\section*{Edge current on a sheet with one insulated face}

A long, thin metal sheet is plated on one face, while an insulating coating covers the other. The electrolyte wraps around each edge, so the angle from metal to insulator, measured through the electrolyte, is $\beta=2\pi$, or 360 degrees. How does the current density near the edge respond when the point of observation, the bath, the width of the sheet or the insulator is changed? At each prompt, write down your prediction before you read on.

\subsection*{Premises}

The electrolyte has a uniform conductivity $\kappa$ and no concentration gradients. The metal is an equipotential, and there is no surface overpotential. These premises define the primary current distribution. We also take the sheet and its coating to have zero thickness, hold their shape fixed, and let nothing vary along their length.

The electrolyte potential $\phi$ is measured from its value at the metal and is required to be bounded near the edge. The current density is $-\kappa\nabla\phi$, so conservation of charge gives
\begin{equation}
\nabla^2\phi=0,\qquad \phi=0\ \text{on the metal},\qquad \frac{\partial\phi}{\partial n}=0\ \text{on the insulator},
\label{eq:bvp}
\end{equation}
where $\partial/\partial n$ is the normal derivative. We write $j$ for the current density entering the metal, counted positive for deposition. At a fixed current efficiency, Faraday's law makes the initial growth rate of the deposit proportional to $j$. Each ratio of current densities below is then also a ratio of initial growth rates.

\subsection*{The corner exponent}

Put the edge at the origin of polar coordinates $(r,\theta)$. The metal lies on $\theta=0$, the insulator lies on $\theta=\beta$, and the electrolyte fills the wedge between them, with $0<\beta\le 2\pi$. For any $\mu$, the function $r^{\mu}\sin\mu\theta$ solves Laplace's equation and vanishes on the metal.

\paragraph{Predict.} What is the smallest positive $\mu$ that the insulator admits? Does it rise or fall as the wedge opens?

\medskip
No current crosses the insulator if $\cos\mu\beta=0$. The angular profile runs from a node on the metal to an extremum on the insulator, so at least a quarter of a sine wave must fit into the wedge. A wider wedge means a longer wave and a smaller $\mu$. The admitted values are
\begin{equation}
\mu_n=(2n+1)\lambda,\qquad \lambda=\frac{\pi}{2\beta},\qquad n=0,1,2,\dots
\label{eq:mu}
\end{equation}
The functions $\sin\mu_n\theta$ form a complete orthogonal set on the wedge, and boundedness excludes the radial solutions $r^{-\mu_n}$. Within a radius where both walls are straight, therefore,
\begin{equation}
\phi=\sum_{n}A_n r^{\mu_n}\sin\mu_n\theta,\qquad
j=\frac{\kappa}{r}\left.\frac{\partial\phi}{\partial\theta}\right|_{\theta=0}=\kappa\sum_n \mu_nA_n r^{\mu_n-1}.
\label{eq:series}
\end{equation}
The first term leads as $r\to0$, provided that $A_0$ is not zero. Orthogonality gives $A_0r^{\lambda}=(2/\beta)\int_0^\beta\phi\sin\lambda\theta\,d\theta$. We take the sheet to be the sole sink of current, so $\phi>0$ in the electrolyte by the maximum principle. Since $\sin\lambda\theta$ is also positive inside the wedge, $A_0>0$, and
\begin{equation}
j\simeq\kappa\lambda A_0\,r^{\pi/(2\beta)-1}\qquad(r\to0).
\label{eq:corner}
\end{equation}
The current density at the edge diverges for $\beta>\pi/2$, is finite and nonzero for $\beta=\pi/2$, and vanishes for $\beta<\pi/2$. Its integral from the edge to $r$ behaves as $\kappa A_0r^{\lambda}$ and is finite at every angle. For our sheet $\lambda=1/4$, so $j$ varies as $r^{-3/4}$.

\subsection*{The reference cell}

To compare different cells we need the amplitude as well as the exponent. Let the sheet occupy $0<x<L$ on the line $y=0$, with its bare face towards $y>0$. A counter electrode at infinity supplies a current $I$ per unit length of sheet, and the mean current density on the bare face is $\bar\jmath=I/L$.

With $z=x+iy$, the map $t=z/(L-z)$ sends the bare face to the ray $\arg t=0$, the coated face to the ray $\arg t=2\pi$, and infinity to $t=-1$. A ray $\arg t=\beta$ with $\pi<\beta<2\pi$ corresponds to a circular arc behind the sheet, joining its two edges. For $\beta=\pi$ the arc opens into the rest of the line $y=0$. One solution will thus cover insulating backings of every angle $\pi\le\beta\le2\pi$.

\paragraph{Predict.} Which power of $t$ turns the wedge into a quadrant? What signs must the images of the source have there?

\medskip
The power is $w=u+iv=t^{\lambda}$, because $\lambda\beta=\pi/2$. The metal becomes the positive real axis, the insulator becomes the positive imaginary axis, and the source sits at $w_0=e^{i\pi\lambda}$. Reflection in the insulator keeps the sign of the source, and reflection in the metal reverses it. With a bar on $w_0$ for the complex conjugate,
\begin{equation}
\phi=\frac{I}{2\pi\kappa}\ln\left|\frac{(w-\bar w_0)(w+w_0)}{(w-w_0)(w+\bar w_0)}\right|.
\label{eq:phi}
\end{equation}
For $\beta=\pi$ the source merges with its like image, and the quadrant still receives the current $I$.

Let $F$ be the fraction of $I$ that enters the metal between the edge $x=0$ and the point $x$. A conformal map preserves the current through corresponding segments, so $I\,dF/du=\kappa\,\partial\phi/\partial v$ at $v=0$. With $s=\sin\pi\lambda$, this gives
\begin{equation}
\frac{dF}{du}=\frac{2s}{\pi}\,\frac{1+u^2}{(1-u^2)^2+4s^2u^2},\qquad
F=\frac1\pi\arctan\frac{2su}{1-u^2}\quad(u<1).
\label{eq:F}
\end{equation}
On the metal $u=[\xi/(1-\xi)]^{\lambda}$, where $\xi=x/L$, so $u<1$ describes the half of the sheet nearer to $x=0$. The chain rule, with $du/d\xi=\lambda u/[\xi(1-\xi)]$, yields the full distribution
\begin{equation}
\frac{j}{\bar\jmath}=\frac{C\,u\,(1+u^2)}{\xi(1-\xi)\left[(1-u^2)^2+4s^2u^2\right]},\qquad C=\frac{2\lambda}{\pi}\sin\pi\lambda .
\label{eq:full}
\end{equation}
For $\xi\to0$ it reduces to the \emph{edge law}
\begin{equation}
j\simeq\bar\jmath\,C\,\xi^{\lambda-1},\qquad F\simeq\frac{C}{\lambda}\,\xi^{\lambda},
\label{eq:edge}
\end{equation}
which has the exponent of Eq.~\eqref{eq:corner}. We shall predict with the edge law and then calculate with Eqs.~\eqref{eq:F} and \eqref{eq:full}.

The reference cell has $\beta=2\pi$, a width $L$ of 10 mm and a mean current density of 10 mA/cm$^2$. We observe at a distance $x_0$ of 0.01 mm from the edge, so $\xi_0=x_0/L$ is 0.001. There the edge law gives 200 mA/cm$^2$ and the full distribution gives 207 mA/cm$^2$. The band between the edge and $x_0$ takes 8.09\% of the current. Each of the following changes starts from this cell.

\subsection*{Change 1: move closer to the edge}

\paragraph{Predict.} Divide $x_0$ by 16. By what factors do the local current density and the current in the band change?

\medskip
The exponent $-3/4$ predicts that $j$ rises by $16^{3/4}=8$. The band current varies as $x^{1/4}$, so a band 16 times narrower should still take half as much current.

The calculated factors are 7.81 and 0.496. To see why the first falls short of 8, set $\lambda=1/4$ in Eq.~\eqref{eq:full}:
\begin{equation}
\frac{j}{\bar\jmath}=\frac{\sqrt2}{4\pi}\,\frac{\xi^{-3/4}}{(1-\xi)^{5/4}}\,\frac{1+u^2}{1+u^4}
=\frac{\sqrt2}{4\pi}\,\xi^{-3/4}\left[1+\xi^{1/2}+O(\xi)\right].
\label{eq:sheet}
\end{equation}
The correction is the term $n=1$ of Eq.~\eqref{eq:series}, which varies as $r^{-1/4}$. The full value exceeds the edge law by 3.2\% at $x_0$ and by 0.79\% at $x_0/16$. The starting value carries the larger excess, so the ratio is below 8.

\subsection*{Change 2: double the conductivity}

\paragraph{Predict.} At fixed total current, does a bath that conducts twice as well relieve the edge?

\medskip
It does not. The conductivity is absent from Eq.~\eqref{eq:bvp} and from the exponent. Doubling it halves the resistance of every current path, which leaves the division of current among the paths unchanged.

In the calculation, Eq.~\eqref{eq:phi} makes $\phi$ proportional to $I/\kappa$, and $\kappa$ cancels from $j$. For an assumed model conductivity of 20 S/m, the normal field $j/\kappa$ at $x_0$ is 103 V/m. Doubling $\kappa$ lowers it to 51.6 V/m, while $j$ stays at 207 mA/cm$^2$. If instead we hold the potential at a fixed point in the bath, $I$ doubles, and $j$ doubles at every point of the sheet.

\subsection*{Change 3: double the width}

\paragraph{Predict.} Replace $L$ by $2L$ and keep $x_0$. Does $j(x_0)$ rise or fall? Answer once for fixed $\bar\jmath$ and once for fixed $I$.

\medskip
Written with dimensions, the edge law for the sheet is
\begin{equation}
j\simeq C\,\bar\jmath\,L^{3/4}x^{-3/4}=C\,I\,L^{-1/4}x^{-3/4}.
\label{eq:width}
\end{equation}
At fixed $\bar\jmath$, the wider sheet draws twice the current, and $j(x_0)$ should rise by the factor $2^{3/4}$, or 1.68. At fixed $I$, the same current spreads over more metal, and $j(x_0)$ should fall by the factor $2^{-1/4}$, or 0.841.

Equation~\eqref{eq:full} at $\xi_0/2$ gives the factors 1.67 and 0.833. The sign of the response thus depends on which quantity is held fixed. In the second case the mean current density is halved, yet the value at $x_0$ drops by no more than 17\%.

\subsection*{Change 4: fill in behind the sheet}

\paragraph{Predict.} Keep $L$ and $I$. Replace the coating first by an insulating half cylinder, so that $\beta=3\pi/2$, and then by an insulating plane flush with the sheet, so that $\beta=\pi$. What happens at $x_0$, and what happens in the middle of the sheet?

\medskip
The exponent of $j$ moves from $-3/4$ to $-2/3$ and then to $-1/2$. The singularity weakens, so sufficiently near the edge $j$ must fall. Since the total is fixed, $j$ must rise elsewhere, and we expect a gain in the middle. The edge law predicts
\begin{equation}
\frac{j(x_0)}{j_{\rm ref}(x_0)}\simeq\frac{C}{C_{\rm ref}}\,\xi_0^{\lambda-1/4},
\label{eq:angle}
\end{equation}
where the subscript marks the reference cell. The power of $\xi_0$ contributes the factors 0.562 and 0.178. The amplitude $C$ grows by the factors 1.63 and 2.83, which cancels part of the fall.

The table sets this prediction beside the ratio calculated from Eq.~\eqref{eq:full}. Its last column follows from $u=1$, where $j/\bar\jmath=4\lambda/(\pi s)$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\beta$ & $\lambda$ & $C$ & predicted ratio & calculated ratio & $F(x_0)$ in \% & $j(L/2)/\bar\jmath$ \\
\hline
$2\pi$ & $1/4$ & 0.113 & 1 & 1 & 8.09 & 0.450 \\
$3\pi/2$ & $1/3$ & 0.184 & 0.918 & 0.891 & 5.52 & 0.490 \\
$\pi$ & $1/2$ & 0.318 & 0.503 & 0.488 & 2.01 & 0.637 \\
\hline
\end{tabular}
\end{center}

Both predicted signs are confirmed, so the response changes sign between $x_0$ and the middle. For the flush sheet we can locate the change. Put $q=[\xi/(1-\xi)]^{1/4}$, so that $\sqrt{\xi(1-\xi)}=q^2/(1+q^4)$. Equations~\eqref{eq:full} and \eqref{eq:sheet} then give
\begin{equation}
j_{\rm flush}=\frac{\bar\jmath}{\pi\sqrt{\xi(1-\xi)}},\qquad
\frac{j_{\rm flush}}{j_{\rm ref}}=\frac{2\sqrt2}{q+1/q}.
\label{eq:flush}
\end{equation}
On the half $q<1$, the ratio equals 1 at $q=\sqrt2-1$, which is 0.286 mm from the edge. Flush mounting lowers the current density within this distance of either edge and raises it over the rest of the face.

The relative current density $j/\bar\jmath$ of Eq.~\eqref{eq:full} is plotted on logarithmic axes from near the edge to the middle of the sheet, for the three backings at the same $I$ and a width of 10 mm. Near the edge the curves are almost straight, with slopes $-3/4$, $-2/3$ and $-1/2$, and by the middle their order has reversed, the flush curve crossing the reference curve at 0.286 mm. The edge law of the reference cell follows the full distribution closely at $x_0$ but falls increasingly below it towards the middle.

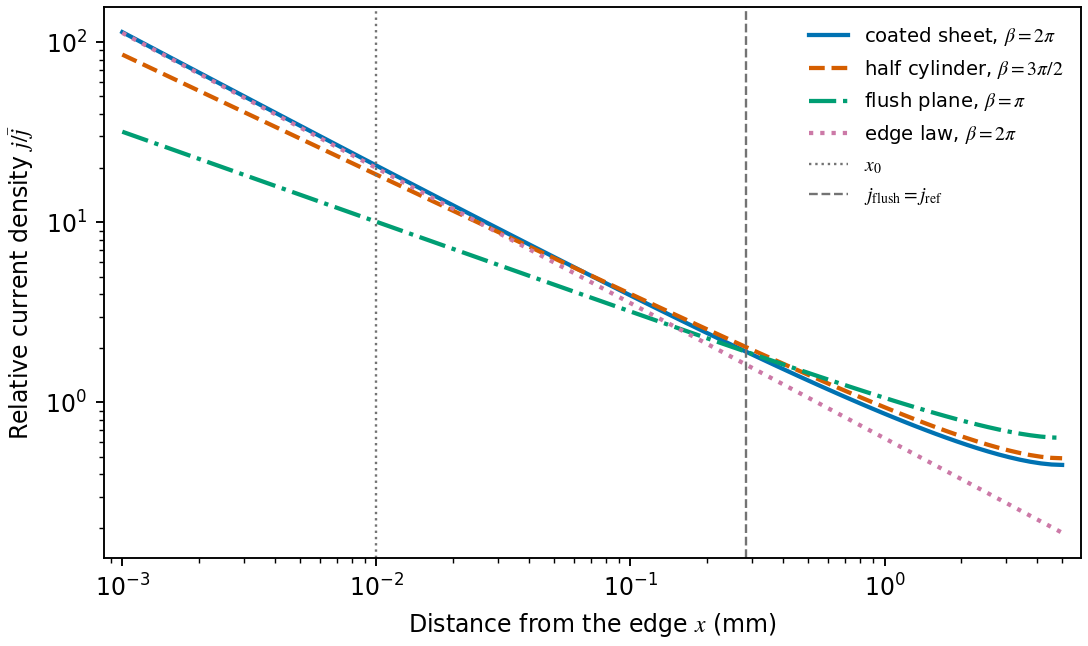

\subsection*{Change 5: strip off the coating}

\paragraph{Predict.} Let both faces conduct, at the same total current $I$. The electrolyte still spans a full turn around the edge. Does the exponent stay at $-3/4$?

\medskip
It changes, because Eq.~\eqref{eq:corner} refers to the angle between the metal and a surface that no current crosses. The bare sheet is symmetric about $y=0$, so no current crosses that plane beyond the edges. Each half of the cell is therefore a flush cell with $\beta=\pi$ and current $I/2$, and the exponent is $-1/2$. At $x_0$ we predict half the flush ratio of Eq.~\eqref{eq:angle}, namely $\sqrt2\,\xi_0^{1/4}$, or 0.251.

The calculation halves Eq.~\eqref{eq:flush}:
\begin{equation}
\frac{j_{\rm bare}}{j_{\rm ref}}=\frac{\sqrt2}{q+1/q}.
\label{eq:bare}
\end{equation}
This is 0.244 at $x_0$, where $j$ falls to 50.4 mA/cm$^2$. Since $q+1/q\ge2$, the front face loses current at every point. The relative loss is least in the middle, where the ratio is $1/\sqrt2$.

\subsection*{Change 6: enclose the sheet with walls}

\paragraph{Predict.} Raise insulating walls from both edges, perpendicular to the bare face, and extend them to a counter electrode parallel to the sheet. Keep $I$. What is $j(x_0)$ now? What would happen if a wall leaned over the metal?

\medskip
With $\beta=\pi/2$ we have $\lambda=1$, so the exponent is zero and the divergence disappears. No current can arrive from the side, and we expect $j=\bar\jmath$. Relative to the edge law of the reference cell, this is a factor $\xi_0^{3/4}/C_{\rm ref}$, or 0.0500.

For the calculation, note that $\phi=\bar\jmath\,y/\kappa$ satisfies Eq.~\eqref{eq:bvp}, is constant on the counter electrode and carries the current $I$. The current density is therefore uniform at 10 mA/cm$^2$, and $j(x_0)$ has changed by the factor 0.0484.

A wall that leans over the metal makes $\beta$ acute and the exponent positive. For $\beta=\pi/3$, Eq.~\eqref{eq:corner} gives $j\propto r^{1/2}$, so the initial growth rate vanishes at the edge. The response to Change 1 is then reversed: in the limit $r\to0$, moving 16 times closer divides $j$ by 4, whereas on the sheet with one insulated face it multiplies $j$ by 8.